# The carbon–oxygen floor of a film grown in carbon monoxide, beyond infinite dilution

**Student:** The claim is that a metal film in equilibrium with carbon monoxide has a floor on its impurity content, $x_\mathrm{C}+x_\mathrm{O}\ge 2\sqrt{Kp/p^\circ}$. That follows from the inequality between the arithmetic and geometric means, which holds for any two positive numbers. Where can an assumption hide?

**Lecturer:** In the product rule that is fed into the inequality. Let us fix the premises. The film is a rigid lattice with $N$ equivalent interstitial sites, one per metal atom. A site is empty or holds one carbon atom or one oxygen atom. The fractions $x_\mathrm{C}$ and $x_\mathrm{O}$ count dissolved atoms per site, and their sum is $S$. The gas is ideal, with CO partial pressure $p$ and standard pressure $p^\circ$. The reaction

$$\mathrm{CO(g)}\rightleftharpoons \mathrm{C(dissolved)}+\mathrm{O(dissolved)}$$

is in equilibrium at temperature $T$, so the chemical potentials per particle obey

$$\mu_\mathrm{C}+\mu_\mathrm{O}=\mu^\circ_\mathrm{CO}+k_BT\ln(p/p^\circ).$$

Let $g_i$ be the free energy of one atom of species $i$ on a given site of the otherwise empty lattice, and define its activity as $\lambda_i=e^{(\mu_i-g_i)/k_BT}$. With $\Delta G^\circ=g_\mathrm{C}+g_\mathrm{O}-\mu^\circ_\mathrm{CO}$, the equilibrium condition becomes

$$\lambda_\mathrm{C}\lambda_\mathrm{O}=K\,\frac{p}{p^\circ}\equiv s^2,\qquad K=e^{-\Delta G^\circ/k_BT}.\tag{1}$$

**Student:** Nothing in that says the solution is dilute.

**Lecturer:** Equation (1) holds at any concentration. It fixes the product of the activities and leaves their ratio free, so write

$$\lambda_\mathrm{C}=s\,e^{u},\qquad \lambda_\mathrm{O}=s\,e^{-u}.$$

The number $u$ is set by the supply of the two elements, including any other reaction that exchanges them with the film, such as $2\,\mathrm{CO}\rightleftharpoons\mathrm{C(dissolved)}+\mathrm{CO_2}$. A floor is a minimum over $u$.

Infinite dilution enters at the next step. If each dissolved atom finds the lattice as though it were alone, the mean occupation of a site equals its Boltzmann weight, $x_i=\lambda_i$. Then

$$x_\mathrm{C}x_\mathrm{O}=s^2,\qquad S=2s\cosh u\ge 2s,\tag{2}$$

with equality at $x_\mathrm{C}=x_\mathrm{O}=s$. The replacement of activities by fractions is the assumption we shall drop.

## Dropping the assumption

**Student:** Why should a lower bound care? Dropping an idealisation might just leave the inequality with some slack.

**Lecturer:** It can make the inequality false. Let the atoms exert no forces on one another, but keep the rule that a site holds at most one. With $\Lambda=\lambda_\mathrm{C}+\lambda_\mathrm{O}$, each site has the grand partition function $1+\Lambda$, so $S=\Lambda/(1+\Lambda)$. This rises with $\Lambda$, and the least value of $\Lambda$ is $2s$. Hence

$$S_\mathrm{min}=\frac{2s}{1+2s}=2s\,[1-2s+O(s^2)],\tag{3}$$

which lies below $2s$.

**Student:** But you have left out the forces. A carbon and an oxygen atom on adjacent sites could attract each other, and that should pull more of both into the film.

**Lecturer:** Then include them. Give each site $z$ neighbours. Two atoms of species $i$ and $j$ on neighbouring sites add an energy $w_{ij}=w_{ji}$, negative for attraction, and atoms farther apart add nothing. Expand the grand partition function $\Xi$ of the whole lattice in the number of dissolved atoms.

The empty lattice contributes 1, and the states with one atom contribute $N\Lambda$. For two atoms, put the first on any of $N$ sites. The second has $z$ neighbouring sites, each with weight $e^{-w_{ij}/k_BT}$, and $N-1-z$ distant sites, each with weight 1. These weights add up to $N-\varepsilon_{ij}$, where

$$\varepsilon_{ij}=1-zf_{ij},\qquad f_{ij}=e^{-w_{ij}/k_BT}-1.\tag{4}$$

The 1 in $\varepsilon_{ij}$ is the blocked site, and $-zf_{ij}$ comes from the forces. Summing over ordered pairs of species counts each configuration twice, so

$$\Xi=1+N\Lambda+\frac N2\sum_{i,j}(N-\varepsilon_{ij})\lambda_i\lambda_j+\dots$$

**Student:** That has a term in $N^2$. For a large film it swamps the term before it, so how can you truncate?

**Lecturer:** We truncate the logarithm. Its expansion supplies $-\tfrac12N^2\Lambda^2$, which cancels that term and leaves

$$\frac{\ln\Xi}{N}=\Lambda-\frac12\sum_{i,j}\varepsilon_{ij}\lambda_i\lambda_j+O(\lambda^3).$$

Here and below the remainders refer to small activities at fixed $T$, $z$ and $w_{ij}$. The fractions are $x_i=(\lambda_i/N)\,\partial\ln\Xi/\partial\lambda_i$, which gives

$$x_i=\lambda_i\Big[1-\sum_j\varepsilon_{ij}\lambda_j+O(\lambda^2)\Big].\tag{5}$$

This replaces $x_i=\lambda_i$. Multiplying the two fractions and using (1),

$$x_\mathrm{C}x_\mathrm{O}=s^2\big[1-(\varepsilon_\mathrm{CC}+\varepsilon_\mathrm{CO})\lambda_\mathrm{C}-(\varepsilon_\mathrm{OO}+\varepsilon_\mathrm{CO})\lambda_\mathrm{O}+O(\lambda^2)\big].\tag{6}$$

## The corrected floor

**Student:** Now the product depends on the composition. The inequality between the means still holds, but its right-hand side is no longer a constant.

**Lecturer:** So we minimise the sum directly. Adding the two fractions in (5),

$$S=2s\cosh u-s^2\big(\varepsilon_\mathrm{CC}e^{2u}+2\varepsilon_\mathrm{CO}+\varepsilon_\mathrm{OO}e^{-2u}\big)+O(s^3).\tag{7}$$

The condition $\partial S/\partial u=0$ reads

$$\sinh u=s\big(\varepsilon_\mathrm{CC}e^{2u}-\varepsilon_\mathrm{OO}e^{-2u}\big)+O(s^2),$$

and its solution is

$$u_*=\delta\,s+O(s^2),\qquad \delta=\varepsilon_\mathrm{CC}-\varepsilon_\mathrm{OO}.$$

Since $u_*$ is of order $s$, moving from $u=0$ to $u_*$ changes $S$ at order $s^3$. To order $s^2$ we may therefore put $u=0$ in (7):

$$\boxed{\,S_\mathrm{min}=2s\,[1-\eta s+O(s^2)]\,}\tag{8}$$

with

$$\eta=\frac{\varepsilon_\mathrm{CC}+2\varepsilon_\mathrm{CO}+\varepsilon_\mathrm{OO}}{2}=2-\frac z2(f_\mathrm{CC}+f_\mathrm{OO})-zf_\mathrm{CO}.\tag{9}$$

The first correction, relative to the dilute floor, is $-\eta s$. Without forces $\eta=2$, and we recover the expansion in (3). For sufficiently small $s$, the inequality $S\ge2s$ fails if $\eta>0$ and holds with slack if $\eta<0$.

**Student:** You expanded at fixed $u$. A very lopsided film has one large activity, and there your series says nothing. Could such a film have a smaller total?

**Lecturer:** Let $w_+$ be the largest of zero and the three pair energies, and put $m=e^{-zw_+/k_BT}$. Whatever occupies the neighbours of a site, they raise the energy of an atom on it by at most $zw_+$. The weight of that site being filled, relative to its being empty, is therefore at least $m\Lambda$. Averaging over the neighbours gives

$$S\ge\frac{m\Lambda}{1+m\Lambda},\qquad\text{that is,}\qquad 2s\cosh u\le\frac{S}{m(1-S)}.$$

A film that competes with (8) has $S$ of order $s$, so its $\cosh u$ stays bounded as $s\to0$. On that bounded range (7) applies, and its minimum is the one we found.

**Student:** Then what becomes of equality at equal uptake? If CO is the sole source and sink of both elements, $x_\mathrm{C}=x_\mathrm{O}$ is forced on the film.

**Lecturer:** Subtract the two fractions in (5). The terms in $\varepsilon_\mathrm{CO}$ cancel, and for $u$ of order $s$,

$$x_\mathrm{C}-x_\mathrm{O}=2su-\delta s^2+O(s^3).$$

At the minimum the difference is $\delta s^2$, so $x_\mathrm{C}/x_\mathrm{O}=1+\delta s+O(s^2)$. The cleanest film is slightly richer in the species that repels its own kind more strongly. Equal uptake lies at $u=\delta s/2$ to leading order. Near its minimum (7) rises as $s(u-u_*)^2$, so the film with equal uptake exceeds the floor by $\delta^2s^3/4$ to leading order. That is within the remainder of (8), which therefore gives the content of your film as well.

**Student:** I would have defined the impurity fraction per atom of the film, counting the impurities too. Does that matter?

**Lecturer:** At this order it does. Your fraction is $y=S/(1+S)$. It rises with $S$, so its minimum falls at the same composition, and

$$y_\mathrm{min}=2s\,[1-(\eta+2)s+O(s^2)].\tag{10}$$

The two conventions share the dilute floor and differ in its first correction.

## The size of the correction

**Student:** Take a cobalt film grown from dicobalt octacarbonyl, $\mathrm{Co_2(CO)_8\to2\,Co+8\,CO}$, so that it sits in the CO released by its own precursor. How large is the correction there?

**Lecturer:** Let the temperature be 600 K and the CO partial pressure 100 Pa, with a standard pressure of 100000 Pa. We represent the film by our lattice with assumed parameters, so the results belong to this model and are not properties of cobalt. Assume a dissolution free energy $\Delta G^\circ$ of 0.30 eV and 6 neighbours per site. Assume also that like atoms repel, with $w_\mathrm{CC}$ = 0.10 eV and $w_\mathrm{OO}$ = 0.05 eV, and that unlike atoms attract, with $w_\mathrm{CO}$ = −0.10 eV.

The thermal energy $k_BT$ is 51.7 meV. Equation (1) gives $K$ = 0.00302 and $s$ = 0.00174, so the dilute floor $2s$ is 0.348 % of the sites. From (4), $\varepsilon_\mathrm{CC}$ = 6.13, $\varepsilon_\mathrm{OO}$ = 4.72 and $\varepsilon_\mathrm{CO}$ = −34.5, so that $\eta$ = −29.1. The three terms of (9) contribute as follows.

| Origin | Term in $-\eta s$ | Relative change of the floor (%) |
|---|---|---|
| Site blocking | $-2s$ | -0.35 |
| C–C and O–O repulsion | $\tfrac12zs(f_\mathrm{CC}+f_\mathrm{OO})$ | -0.77 |
| C–O attraction | $zsf_\mathrm{CO}$ | +6.17 |
| Sum | $-\eta s$ | +5.05 |

With the first correction the floor moves from 0.348 % to 0.365 % of the sites. To the same order, (6) puts the product $x_\mathrm{C}x_\mathrm{O}$ at the minimum above $s^2$ by $-2\eta s$, or 10.1 %, and carbon exceeds oxygen there by 0.246 % of the oxygen content. In your convention (10), the floor rises by 4.71 % of its dilute value.

**Student:** Fewer than one site in a hundred is filled, yet the floor shifts by more than ten times that fraction. How can such rare encounters do so much?

**Lecturer:** They are weighted. An atom has $z$ neighbouring sites, and the attraction multiplies the chance of finding an unlike partner on each by $e^{-w_\mathrm{CO}/k_BT}$, here 6.92. To leading order there are $zs^2e^{-w_\mathrm{CO}/k_BT}$ carbon–oxygen neighbour pairs per site, which is $zf_\mathrm{CO}s^2$ more than without the attraction. Each pair holds two atoms, so the excess adds $2zf_\mathrm{CO}s^2$ to $S$. Dividing by $2s$ gives the third row of the table. The size of the correction is set by $|\eta|s$, and a small $s$ by itself does not make it small.

**Student:** Then the sign is your own doing. You chose the attraction.

**Lecturer:** The sign does depend on that choice, and (9) says where it turns. Setting $\eta=0$ gives

$$w_\mathrm{CO}^*=-k_BT\ln\Big[1+\frac2z-\frac{f_\mathrm{CC}+f_\mathrm{OO}}{2}\Big],$$

which is −37.6 meV with our repulsions. A stronger attraction raises the floor. A weaker one, or a repulsion, lowers it. With $w_\mathrm{CO}=0$, for example, the first correction is −1.12 %.

The two directions are not alike. Every $f_{ij}$ exceeds $-1$, however strong the repulsion, so (9) gives

$$\eta<2(z+1).$$

The limit describes an atom that closes its own site and all its neighbours to other atoms. At our $s$ and $z$, the first correction can lower the floor by at most 2.43 %, whatever the pair energies. In the upward direction it has no such limit, because $f_\mathrm{CO}$ grows exponentially with the strength of the attraction.

How far does the floor move as the carbon–oxygen force runs from attraction to repulsion? The plot shows the first correction $-\eta s$ against $w_\mathrm{CO}$ at $s$ = 0.00174 and $z$ = 6, with our repulsions between like atoms and without them. With them, the correction falls steeply as the attraction weakens, changes sign at $w_\mathrm{CO}^*$ and levels off towards -2.16 %, short of the limit $-2(z+1)s$; without them, the whole curve lies higher by 0.77 percentage points.

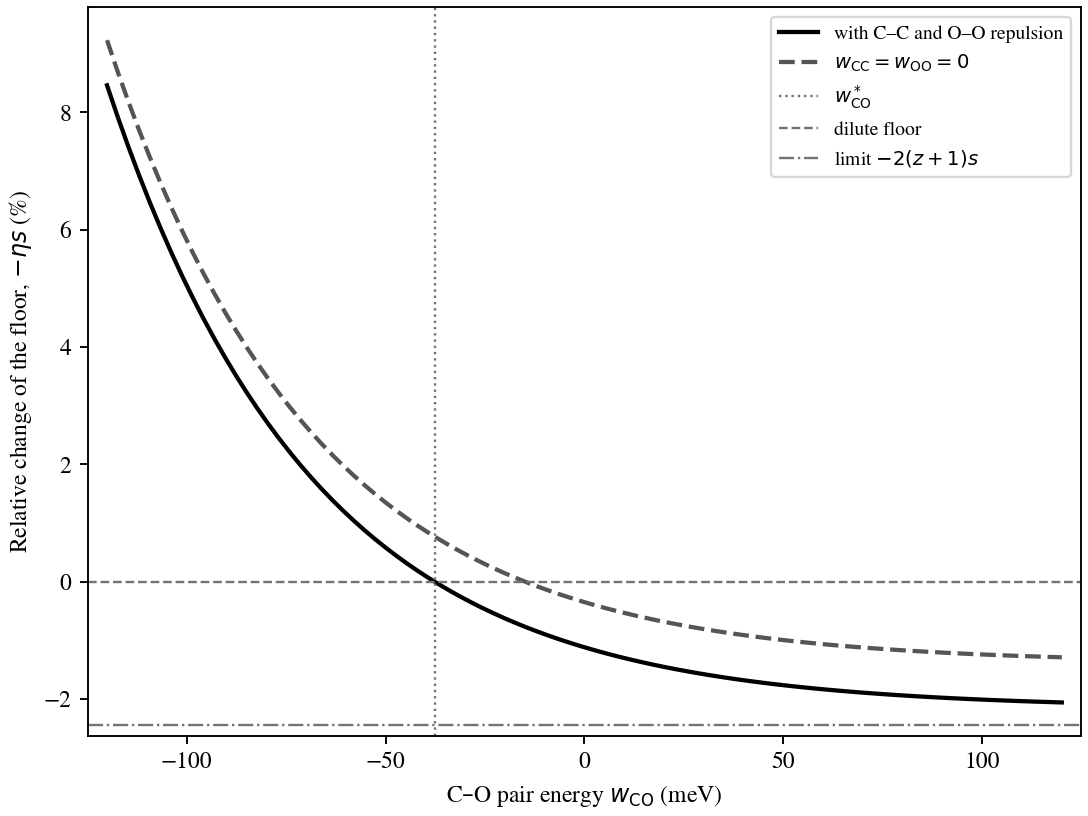

**Student:** And if I change the pressure, or doubt your dissolution energy?

**Lecturer:** Both act through $s$. Written out, (8) is

$$S_\mathrm{min}=2\sqrt{Kp/p^\circ}-2\eta\,Kp/p^\circ+O\big((Kp/p^\circ)^{3/2}\big),$$

so the square-root law acquires a term linear in the pressure. The relative correction scales as $\sqrt p\;e^{-\Delta G^\circ/2k_BT}$. Raising $\Delta G^\circ$ by 0.10 eV divides both the dilute floor and its relative correction by 2.63. The first correction stays below a chosen fraction $r$ of the dilute floor as long as

$$p<\frac{p^\circ}{K}\Big(\frac r\eta\Big)^2.$$